Dear colleague,

A planar attractive surface barrier does two things to a slow atom: it bends the incoming path towards the surface normal, and it sends back an outgoing atom whose normal motion is too weak. Both effects follow from two conserved quantities. I derive them below and then apply them to carbon meeting silicon at grazing incidence.

PREMISES AND CONVENTIONS

Let z be the depth, with z < 0 outside and z increasing into the solid. The atom, of mass m, moves classically and non-relativistically in a static potential energy V(z) that depends on depth alone:

V = 0 for z ≤ 0,
V = −U for z ≥ w, with U > 0,
V continuous, with V′(z) < 0 for 0 < z < w.

The surface layer thus has thickness w, and the potential falls steadily across it. Within the layer the atom has no collisions and loses no energy. Deeper inside it may collide; the escape argument starts after its last collision, when it is heading for the surface.

Two kinetic energies must be kept apart:

E = kinetic energy outside, before entry;
T = kinetic energy inside, at z ≥ w, on the way out.

Angles θ are measured from the surface normal and lie between 0 and π/2. For grazing incidence I also use the glancing angles, measured from the surface plane: α = π/2 − θ_out outside and β = π/2 − θ_in inside.

STEP 1: WHAT IS CONSERVED

The force is −dV/dz along z and has no component parallel to the surface. The parallel momentum vector p∥ is therefore constant. Its direction is constant too, so the path stays in the plane that contains the initial velocity and the normal.

The total energy p∥²/2m + p_z²/2m + V(z) is constant because V is static. Subtracting the constant p∥²/2m gives a second conserved quantity, the normal energy:

p_z²/2m + V(z) = constant. (1)

STEP 2: ENTRY AND REFRACTION

Outside, the normal kinetic energy is E cos²θ_out, and V = 0. Equation (1) then gives, at any depth in the layer,

p_z²/2m = E cos²θ_out − V(z) ≥ E cos²θ_out > 0.

The normal velocity never vanishes, so it keeps its inward sign. It is also never smaller than its initial value, so the atom crosses the layer in a finite time. Every atom that arrives with θ_out < π/2 enters.

Inside, V = −U, and the total kinetic energy is E + U. The momentum magnitudes are √(2mE) outside and √(2m(E + U)) inside. Equating the parallel components gives

√(2mE) sin θ_out = √(2m(E + U)) sin θ_in.

The factor √(2m) cancels:

sin θ_in = sin θ_out √(E/(E + U)). (2)

The square root is less than 1, so for oblique incidence θ_in < θ_out: the path bends towards the normal. The thickness w and the shape of V have dropped out.

For grazing incidence the normal energy is more telling. By (1), its kinetic part inside is E sin²α + U. It also equals (E + U) sin²β. Hence

sin²β = (E sin²α + U)/(E + U). (3)

This agrees with (2), since 1 − cos²α · E/(E + U) is the same expression. As α tends to 0, sin²β tends to U/(E + U), not to 0. The barrier gives even a nearly parallel atom a finite inward angle.

STEP 3: ESCAPE

Now let an atom inside approach the surface with kinetic energy T, at an angle θ to the outward normal. Its normal kinetic energy is T cos²θ where V = −U. Equation (1) gives, at depth z,

p_z²/2m = T cos²θ − [U + V(z)]. (4)

The bracket is the climb already made. It rises from 0 at z = w to U at z = 0. There are three cases.

(a) T cos²θ > U. The right side of (4) is at least T cos²θ − U, which is positive. The outward normal velocity never vanishes, and the atom leaves.

(b) T cos²θ < U. By continuity there is a depth between 0 and w at which the bracket equals T cos²θ, and there p_z = 0. The force at that depth is −V′ > 0, directed into the solid, so the normal velocity reverses. The atom returns to z = w with its parallel momentum and kinetic energy unchanged: the barrier has reflected it specularly.

(c) T cos²θ = U. The normal kinetic energy falls to zero at z = 0. No outward motion remains to carry the atom away.

The atom therefore escapes if and only if

cos²θ > U/T. (5)

Since cos²θ cannot exceed 1, escape requires T > U. The allowed directions then form a cone about the outward normal, with half-angle θ_c = arccos √(U/T). The energy in (5) is the internal one.

An escaping atom has kinetic energy T − U outside. Conservation of parallel momentum gives its exit angle:

sin θ_exit = sin θ √(T/(T − U)). (6)

At the edge of the cone sin²θ = 1 − U/T, and (6) gives sin θ_exit = 1. The last atoms to escape emerge along the surface.

STEP 4: HOW MUCH ENERGY A GRAZING ATOM MAY LOSE

Suppose that collisions inside turn the entering atom back in the mirrored direction: its angle to the surface plane is again β, but it now moves outwards. Let it have lost an energy Q in the process, so that T = E + U − Q. Condition (5) becomes

(E + U − Q) sin²β > U.

Insert (3) and solve for Q:

Q < E + U − U(E + U)/(E sin²α + U).

Over a common denominator the right side is

Q_max = (E + U) E sin²α/(E sin²α + U). (7)

With Q = 0 the atom escapes, and (6) returns it to its original angle θ_out. As α tends to 0, Q_max tends to 0 as well. The reason is visible in the normal energy: the atom brought in E sin²α of its own and borrowed U from the barrier. On the way out it must repay U in full, while the loss Q has reduced its normal energy by the factor T/(E + U).

NUMERICAL ILLUSTRATION: CARBON ON SILICON

Take carbon at E = 50 eV with a glancing angle α = 5° to a silicon surface. I represent the surface by a planar barrier of assumed height U = 5 eV, so the numbers below belong to this model. The mass of carbon has cancelled from every formula used.

Entry. The kinetic energy rises to 55 eV. Equation (2), with θ_out = 85°, gives θ_in = 71.8°. The glancing angle has grown from 5° to β = 18.2°. Its lower limit at this energy, for α tending to 0, is 17.5°.

Normal energy. The atom brings in E sin²α = 0.380 eV. After crossing the barrier it has 5.38 eV in its normal motion.

Return. If the atom is turned into the mirrored direction, equation (7) allows a loss of less than Q_max = 3.88 eV. Now assume a loss of Q = 10 eV. The internal energy is then T = 45 eV, and the escape cone has the half-angle θ_c = 70.5°. The atom approaches at 71.8° to the normal, outside the cone. Its normal kinetic energy is 4.40 eV, less than the 5 eV it needs. The barrier turns it back into the silicon, although its total kinetic energy exceeds U.

The plot below shows the internal glancing angle β against α for E = 50 eV and U = 5 eV, together with the line β = α that would hold without a barrier. The curve starts at 17.5° instead of zero and draws closer to that line as α grows. The horizontal line marks the edge of the escape cone, π/2 − θ_c, after a loss of Q = 10 eV: an atom turned into the mirrored direction escapes only where the curve lies above it, which requires α to exceed 8.57°.

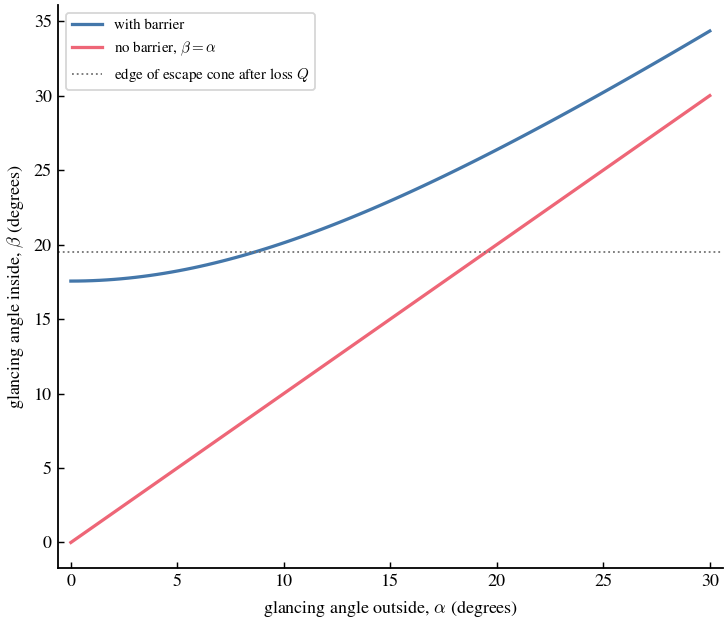

